\paragraph{On the premises.}
The cell is a model bulk-silicon latch at 300 K with an assumed slope factor $n=$ 1.5. Its two inverters are identical, and its access transistors carry no current. All four latch transistors are in subthreshold, with body tied to source, no gate current and no drain-induced barrier lowering. Voltages are measured from ground, and $v_T=k_BT/q$ with $q>0$. "Balanced" means that the n and p transistors share the same $n$ and the same prefactor $I_0>0$, which absorbs the threshold voltage. "Bistable" means that the latch has two stable static states.

\paragraph{A wrong attempt.}
\textbf{This derivation is wrong, and so is its answer.} Write the two currents of one inverter as
\begin{equation}
I_N=I_0e^{V_{\rm in}/(nv_T)},\qquad
I_P=I_0e^{(V_{DD}-V_{\rm in})/(nv_T)}.
\label{eq:wrong}
\end{equation}
Setting $I_N=I_P$ gives $V_{\rm in}=V_{DD}/2$, whatever the output voltage. The transfer curve is then vertical at the midpoint, and the gain is infinite for every $V_{DD}>0$. A latch needs a midpoint gain above 1, so the minimum supply comes out as
\begin{equation}
V_{\min}^{\rm wrong}=0 .
\end{equation}

\paragraph{The symptom.}
Move the input to $V_{DD}/2+\delta$ with $\delta\neq0$. Equation~\eqref{eq:wrong} then gives $I_N/I_P=e^{2\delta/(nv_T)}\neq1$ at every output voltage, so the inverter has no static output there. Letting the output run to ground does not help: the n transistor would still carry a current with its source and drain at the same potential.

\paragraph{The faulty line.}
It is \eqref{eq:wrong}. Each current lacks its drain factor $1-e^{-V_{DS}/v_T}$, with $V_{DS}$ taken as source-to-drain voltage for the p transistor. The mended line is
\begin{equation}
\begin{aligned}
I_N&=I_0e^{V_{\rm in}/(nv_T)}\left(1-e^{-V_{\rm out}/v_T}\right),\\
I_P&=I_0e^{(V_{DD}-V_{\rm in})/(nv_T)}\left(1-e^{-(V_{DD}-V_{\rm out})/v_T}\right).
\end{aligned}
\label{eq:right}
\end{equation}

\paragraph{On the gain.}
Measure voltages from the midpoint in units of $v_T$:
\begin{equation}
x=\frac{V_{\rm in}-V_{DD}/2}{v_T},\quad
y=\frac{V_{\rm out}-V_{DD}/2}{v_T},\quad
u=\frac{V_{DD}}{2v_T}.
\end{equation}
The logarithm of $I_N=I_P$ gives $x=-H(y)$ for $|y|<u$, where
\begin{equation}
H(y)=\frac n2\ln\frac{1-e^{-(u+y)}}{1-e^{-(u-y)}} .
\end{equation}
Its slope is
\begin{equation}
H'(y)=\frac n2\left[\frac1{e^{u+y}-1}+\frac1{e^{u-y}-1}\right].
\label{eq:slope}
\end{equation}
The gain magnitude is $A=|dy/dx|=1/H'(y)$. At the midpoint,
\begin{equation}
A_0=\frac{e^{V_{DD}/(2v_T)}-1}{n}.
\label{eq:gain}
\end{equation}
The two drain factors are equal at the midpoint and cancel from the current balance. Their derivatives with respect to the output have opposite signs, so they do not cancel from the gain.

\paragraph{On why gain above 1 decides bistability.}
Let $g=H^{-1}$, an odd, increasing function. Static latch states obey $x_2=-g(x_1)$ and $x_1=-g(x_2)$, hence $g(g(x_1))=x_1$. If $g(x_1)>x_1$, then $g(g(x_1))>g(x_1)>x_1$, a contradiction; the opposite inequality fails likewise. Thus $g(x_1)=x_1$, and every state has the form $(a,-a)$ with $H(a)=a$.

The function $1/(e^s-1)$ is strictly convex for $s>0$, so \eqref{eq:slope} increases with $y$ on $0<y<u$. Therefore $H(y)-y$ is strictly convex there. It starts at zero and tends to $+\infty$ as $y\to u$. If $H'(0)\ge1$, it has no positive zero, and the midpoint is the sole state. If $H'(0)<1$, it has one positive zero $a$, where $H'(a)>1$ and hence $A<1$. Oddness supplies the mirror state.

\paragraph{On stability.}
Give each node the same capacitance $C>0$ to fixed potentials. Small deviations obey
\begin{equation}
C\dot\delta_1=-G_1(\delta_1+A\delta_2),\qquad
C\dot\delta_2=-G_2(\delta_2+A\delta_1),
\end{equation}
with output conductances $G_1,G_2>0$. Both nodes share one $A$ because $H'$ is even. The matrix of $C\dot\delta$ has negative trace and determinant $G_1G_2(1-A^2)$. The outer states, with $A<1$, are stable; a midpoint with $A_0>1$ is unstable. Bistability is thus equivalent to $A_0>1$, or
\begin{equation}
V_{DD}>V_{\min}=2v_T\ln(1+n).
\label{eq:min}
\end{equation}

\paragraph{On the size of the error.}
For the model cell, \eqref{eq:min} gives $V_{\min}=$ 47.4 mV. The wrong answer of zero is too low by this entire amount.

At a supply of 40 mV the wrong attempt promises a latch, while \eqref{eq:gain} gives $A_0=$ 0.778: the midpoint is the sole state. At 60 mV, $A_0=$ 1.46, and solving $H(a)=a$ puts the two nodes at 51.2 mV and 8.82 mV. The gain at each of these nodes is 0.509, below 1, so the stored state is stable.

The plot below shows the inverter's transfer curve from \eqref{eq:right} at supplies of 40 mV and 60 mV, with $T=$ 300 K and $n=$ 1.5; every static latch state lies where the curve meets the line $y=-x$. At the lower supply they meet only at the midpoint. At the higher one the curve is steeper than the line there and meets it twice more, at inputs 21.2 mV above and below the midpoint, which are the two stored states.

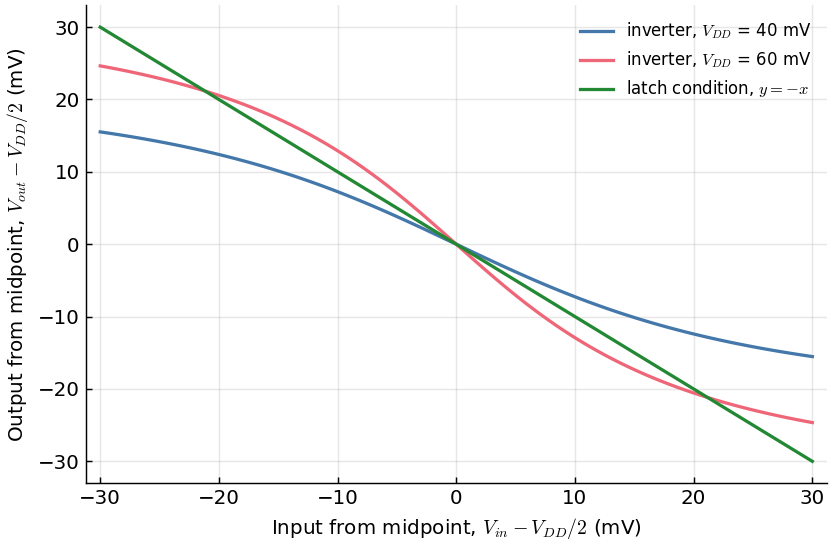

